# Appendix: Tangent bound for the axial-load shift of a clamped-clamped beam

**Conventions.** A uniform Euler–Bernoulli beam of length $L$, bending stiffness $EI$ and mass per length $\rho A$ is clamped at $x=\pm L/2$. It carries a constant axial force $N$, counted positive in tension. Its deflection is small and undamped, and $\omega$ denotes an angular frequency. The mode shape $w$ obeys

$$EI\,\frac{d^4w}{dx^4}-N\,\frac{d^2w}{dx^2}=\rho A\,\omega^2 w .$$

With $\xi=x/L$, a prime for $d/d\xi$, and

$$\tau=\frac{NL^2}{EI},\qquad \lambda=\frac{\rho A L^4}{EI}\,\omega^2,$$

this becomes

$$w''''-\tau w''=\lambda w,\qquad w(\pm\tfrac12)=w'(\pm\tfrac12)=0 .$$

All integrals below run over $-\tfrac12<\xi<\tfrac12$. The lowest eigenvalue at load $\tau$ is $\lambda(\tau)$, and it belongs to $\omega_1^2(N)$. A clamped function is a nonzero, sufficiently smooth function that satisfies the four end conditions.

## Problem 1: A minimum of straight lines

Write $\lambda(\tau)$ as a minimum over clamped functions and show that it is a concave function of $\tau$.

**Solution.** Multiply the equation by a clamped function $v$ and integrate by parts. The end terms contain $v$ or $v'$ and vanish, so

$$\int w''v''\,d\xi+\tau\int w'v'\,d\xi=\lambda\int wv\,d\xi .$$

The left side is symmetric in $w$ and $v$. The Rayleigh principle for this self-adjoint problem on a finite interval then gives

$$\lambda(\tau)=\min_{v}R_\tau[v],\qquad R_\tau[v]=\frac{\int v''^2d\xi+\tau\int v'^2d\xi}{\int v^2d\xi}.$$

For a fixed $v$ the quotient is a straight line in $\tau$. Take two loads $\tau_a,\tau_b$ and a weight $0\le s\le1$, and let $v$ be the minimiser at $\tau_s=(1-s)\tau_a+s\tau_b$. Then

$$\lambda(\tau_s)=(1-s)R_{\tau_a}[v]+sR_{\tau_b}[v]\ \ge\ (1-s)\lambda(\tau_a)+s\lambda(\tau_b),$$

because each quotient is at least the minimum at its own load. This inequality is concavity. Since $\lambda$ and $\tau$ are proportional to $\omega_1^2$ and $N$ with positive factors, $\omega_1^2$ is a concave function of $N$.

## Problem 2: The load at which the stiffness vanishes

Show that $\lambda(\tau)>0$ for $\tau>-4\pi^2$ and that $\lambda(-4\pi^2)=0$.

**Solution.** Let $v$ be clamped and put $g=v'$. Then $g$ vanishes at both ends, and its mean is $v(\tfrac12)-v(-\tfrac12)=0$. Hence $g$ continues to a periodic function of period 1 with zero mean. Wirtinger's inequality for such functions gives

$$\int v''^2d\xi\ \ge\ 4\pi^2\int v'^2d\xi .$$

It follows that

$$R_\tau[v]\ \ge\ (\tau+4\pi^2)\,\frac{\int v'^2d\xi}{\int v^2d\xi}.$$

The fraction is positive, since $v'=0$ everywhere would make a clamped $v$ vanish. The minimum is attained by a clamped function, so $\lambda(\tau)>0$ for $\tau>-4\pi^2$.

At $\tau=-4\pi^2$ the quotient is nonnegative. The clamped function $v=1+\cos2\pi\xi$ has $\int v''^2d\xi=8\pi^4$ and $\int v'^2d\xi=2\pi^2$, which makes the numerator zero. Therefore $\lambda(-4\pi^2)=0$, and the buckling force is $N=-4\pi^2EI/L^2$.

## Problem 3: The lowest mode under load

For $\tau>-4\pi^2$, find the equation that fixes $\lambda(\tau)$ and identify its root.

**Solution.** Since $\lambda>0$, two positive numbers $p,q$ are defined by

$$p^2=\sqrt{\lambda+\tfrac{\tau^2}{4}}+\tfrac{\tau}{2},\qquad q^2=\sqrt{\lambda+\tfrac{\tau^2}{4}}-\tfrac{\tau}{2}.$$

They satisfy $p^2-q^2=\tau$ and $p^2q^2=\lambda$. The functions $\cos q\xi,\ \sin q\xi,\ \cosh p\xi,\ \sinh p\xi$ solve the differential equation. By the symmetry of the beam, even and odd modes can be treated apart.

*Even modes.* For $w=a\cos q\xi+b\cosh p\xi$ the end conditions have a nonzero solution when

$$q\sin\tfrac q2\cosh\tfrac p2+p\cos\tfrac q2\sinh\tfrac p2=0 .$$

Here $\cos(q/2)=0$ would force $\sin(q/2)=0$, which is impossible. Division by $\cos(q/2)\cosh(p/2)$ gives

$$F\equiv q\tan\tfrac q2+p\tanh\tfrac p2=0 .$$

*Odd modes.* In the same way, $w=a\sin q\xi+b\sinh p\xi$ leads to

$$\frac{\tan(q/2)}{q}=\frac{\tanh(p/2)}{p}.$$

For $0<q<\pi$ the left side exceeds $\tfrac12$ and the right side is below $\tfrac12$. For $\pi<q\le2\pi$ the left side is not positive and the right side is positive. Odd modes therefore need $q>2\pi$.

*The lowest root.* For $0<q<\pi$ both terms of $F$ are positive, so there is no even mode. On $\pi<q<2\pi$,

$$\frac{d}{dq}\left(q\tan\tfrac q2\right)=\frac{q+\sin q}{2\cos^2(q/2)}>0,$$

and $p=\sqrt{q^2+\tau}$ also grows with $q$ at fixed $\tau$. Hence $F$ increases. At $q=2\pi$ it equals $p\tanh(p/2)>0$. At the lower end of the allowed interval there are two cases:

- If $\tau\ge-\pi^2$, then $q\to\pi$ from above and $F\to-\infty$.
- If $-4\pi^2<\tau<-\pi^2$, then $q\to\sqrt{-\tau}$, $p\to0$ and $F\to q\tan(q/2)<0$.

So $F$ has one root in $\pi<q<2\pi$. Because $\lambda=q^2(q^2+\tau)$ grows with $q$, this root gives the lowest eigenvalue $\lambda(\tau)$.

## Problem 4: Two integrals of the unloaded mode

Find the lowest mode $\varphi$ at $\tau=0$, and evaluate $\int\varphi^2d\xi$ and $\int\varphi'^2d\xi$ in closed form.

**Solution.** At $\tau=0$ one has $p=q=\beta$ and $\lambda(0)=\beta^4$. With $k=\beta/2$, Problem 3 gives

$$\tan k+\tanh k=0,\qquad \tfrac{\pi}{2}<k<\pi .$$

The root is $\beta=$ 4.73004. Put $t=\tanh k=-\tan k$, with value 0.982502. The mode is

$$\varphi(\xi)=\frac{\cos\beta\xi}{\cos k}-\frac{\cosh\beta\xi}{\cosh k}.$$

Use $1/\cos^2k=1+t^2$ and $1/\cosh^2k=1-t^2$. The squared terms of $\varphi^2$ integrate to

$$\int\frac{\cos^2\beta\xi}{\cos^2k}\,d\xi=\frac{1+t^2}{2}-\frac t\beta,\qquad
\int\frac{\cosh^2\beta\xi}{\cosh^2k}\,d\xi=\frac{1-t^2}{2}+\frac t\beta .$$

The cross term is proportional to $(\tan k+\tanh k)/\beta=0$. Their sum is

$$\int\varphi^2d\xi=1 .$$

For the slope, $\varphi'=-\beta\left(\dfrac{\sin\beta\xi}{\cos k}+\dfrac{\sinh\beta\xi}{\cosh k}\right)$. The three parts of the squared bracket integrate to

$$\frac{1+t^2}{2}+\frac t\beta,\qquad -\frac{1-t^2}{2}+\frac t\beta,\qquad \frac{2(\tan k-\tanh k)}{\beta}=-\frac{4t}{\beta}.$$

Adding them and multiplying by $\beta^2$ gives

$$\kappa\equiv\int\varphi'^2d\xi=\beta t(\beta t-2),$$

with value 12.303. Since $\varphi$ is the minimiser at $\tau=0$ and has unit norm, $\int\varphi''^2d\xi=\beta^4$.

## Problem 5: The tangent bound

Prove that for every $N$

$$\omega_1^2(N)\le\omega_1^2(0)\left[1+\gamma\,\frac{NL^2}{EI}\right],\qquad \gamma=\frac{t(\beta t-2)}{\beta^3},$$

with equality at $N=0$ alone, and that the right side has the correct first-order term in $N$. Add a lower bound for compression.

**Solution.** *Upper bound.* Insert $\varphi$ as a trial function at load $\tau$:

$$\lambda(\tau)\le R_\tau[\varphi]=\beta^4+\kappa\tau=\beta^4(1+\gamma\tau),\qquad \gamma=\frac{\kappa}{\beta^4}.$$

Restoring the units gives the stated inequality, with $\gamma=$ 0.02458. A rounded coefficient keeps the inequality valid if $\gamma$ is rounded up for tension and down for compression.

*Equality.* If equality held at some $\tau$, then $\varphi$ would be a minimiser there and would satisfy $\varphi''''-\tau\varphi''=\lambda(\tau)\varphi$. Subtracting this from $\varphi''''=\beta^4\varphi$ gives $\tau\varphi''=(\beta^4-\lambda(\tau))\varphi$. At the clamp $\varphi=0$, whereas $\varphi''=-2\beta^2$. Hence $\tau=0$.

*First order.* Differentiate the condition $F=0$ of Problem 3 at $\tau=0$. From the definitions of $p$ and $q$,

$$dp=\frac{1}{4\beta}\left(\frac{d\lambda}{\beta^2}+d\tau\right),\qquad dq=\frac{1}{4\beta}\left(\frac{d\lambda}{\beta^2}-d\tau\right).$$

The partial derivatives of $F$ with respect to $q$ and $p$ are

$$F_q=-t+\tfrac\beta2(1+t^2),\qquad F_p=t+\tfrac\beta2(1-t^2).$$

Their sum is $\beta$, which is not zero. By the implicit function theorem $F=0$ therefore defines a smooth branch near $\tau=0$, and the uniqueness of the root makes it $\lambda(\tau)$. Setting $F_q\,dq+F_p\,dp=0$ yields

$$\lambda'(0)=\beta^2\,\frac{F_q-F_p}{F_q+F_p}=\beta^2\,\frac{\beta t^2-2t}{\beta}=\beta t(\beta t-2)=\kappa .$$

The bound is thus the tangent to the concave curve at zero load.

The exact curve bends away below its tangent as the tension grows, and the two touch only at zero load. Plotted against $\tau$ are the ratio $\omega_1^2(N)/\omega_1^2(0)$ from the root of $F=0$ and the bound $1+\gamma\tau$. In these scaled variables no beam parameter remains to be fixed.

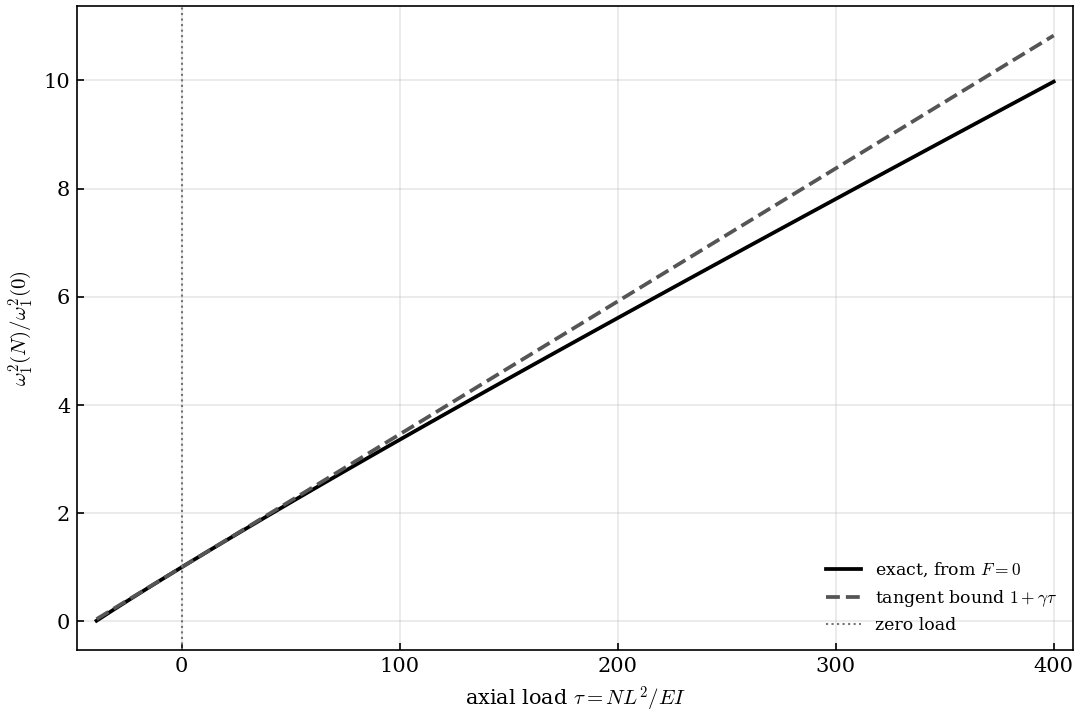

*Lower bound in compression.* For $-4\pi^2\le\tau\le0$ a concave curve lies on or above its chord. The chord from $\lambda(-4\pi^2)=0$ to $\lambda(0)=\beta^4$ gives

$$1+\frac{\tau}{4\pi^2}\ \le\ \frac{\omega_1^2(N)}{\omega_1^2(0)}\ \le\ 1+\gamma\tau .$$

The tangent reaches zero at $-\tau=1/\gamma=$ 40.69, beyond the buckling value $4\pi^2=$ 39.48, as an upper bound requires.

## Problem 6: A resonant strain gauge in a pressure sensor

A single-crystal silicon beam along [100] has length 500 µm, width $b=$ 20 µm and thickness $h=$ 5 µm, and vibrates through its thickness. Its ends are clamped to a pressure-loaded diaphragm. The diaphragm imposes an axial strain $\varepsilon$ on the beam, with $\varepsilon=0$ at zero pressure. The side faces are free, and $\varepsilon$ is small enough for linear elasticity and unchanged dimensions.

(a) Express the bound through $\varepsilon$ and find the strain sensitivity of the frequency at zero load.

(b) Gauge A reads 1.10 times its unloaded frequency. What strain and force are guaranteed?

(c) Gauge B, of equal dimensions, sits at a compressed place and reads 0.90 times its unloaded frequency. Enclose its strain.

**Solution.** (a) With $N=EA\varepsilon$, $A=bh$ and $I=bh^3/12$, Young's modulus cancels:

$$\tau=12\,\varepsilon\,\frac{L^2}{h^2},\qquad
\frac{\omega_1^2(\varepsilon)}{\omega_1^2(0)}\le1+12\gamma\,\varepsilon\,\frac{L^2}{h^2}.$$

Because the tangent has the correct slope at zero load,

$$\left.\frac{d\ln\omega_1}{d\varepsilon}\right|_{0}=6\gamma\,\frac{L^2}{h^2},$$

which is 1470 for this beam.

(b) Let $r$ be the ratio of loaded to unloaded frequency. Solving the inequality for the strain gives

$$\varepsilon\ \ge\ \varepsilon_{\min}=\frac{r^2-1}{12\gamma}\,\frac{h^2}{L^2}.$$

For gauge A, $\varepsilon_{\min}=$ 71.20 ppm. The tangent thus turns a frequency reading into a guaranteed minimum strain.

The force requires Young's modulus along [100]. Under uniaxial stress the transverse stresses vanish, so the transverse strain is $-C_{12}\varepsilon/(C_{11}+C_{12})$ and

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $E=$ 130.0 GPa. The tension is therefore at least $Ebh\,\varepsilon_{\min}=$ 0.926 mN.

For comparison, set $\lambda=r^2\beta^4$ in $F=0$ and solve for $\tau$. The result is $\tau=$ 8.588, or $\varepsilon=$ 71.56 ppm. This strain exceeds $\varepsilon_{\min}$ by 0.51 %.

Let the diaphragm convert pressure to strain at gauge A with an assumed constant coefficient of 1 ppm/kPa. In this model the minimum strain corresponds to a pressure of at least 71.2 kPa.

(c) For gauge B, $r<1$ and $\tau<0$. The beam still vibrates with $\omega_1^2>0$, so $\tau>-4\pi^2$ and both bounds of Problem 5 apply. Solved for the compressive strain $|\varepsilon|$, they read

$$\frac{4\pi^2(1-r^2)}{12}\,\frac{h^2}{L^2}\ \le\ |\varepsilon|\ \le\ \frac{1-r^2}{12\gamma}\,\frac{h^2}{L^2}.$$

The compressive strain lies between 62.51 ppm and 64.42 ppm. The root of $F=0$ gives 64.11 ppm, inside this interval. The ratio of the two limits is $1/(4\pi^2\gamma)=$ 1.031, independent of the reading and of the beam dimensions.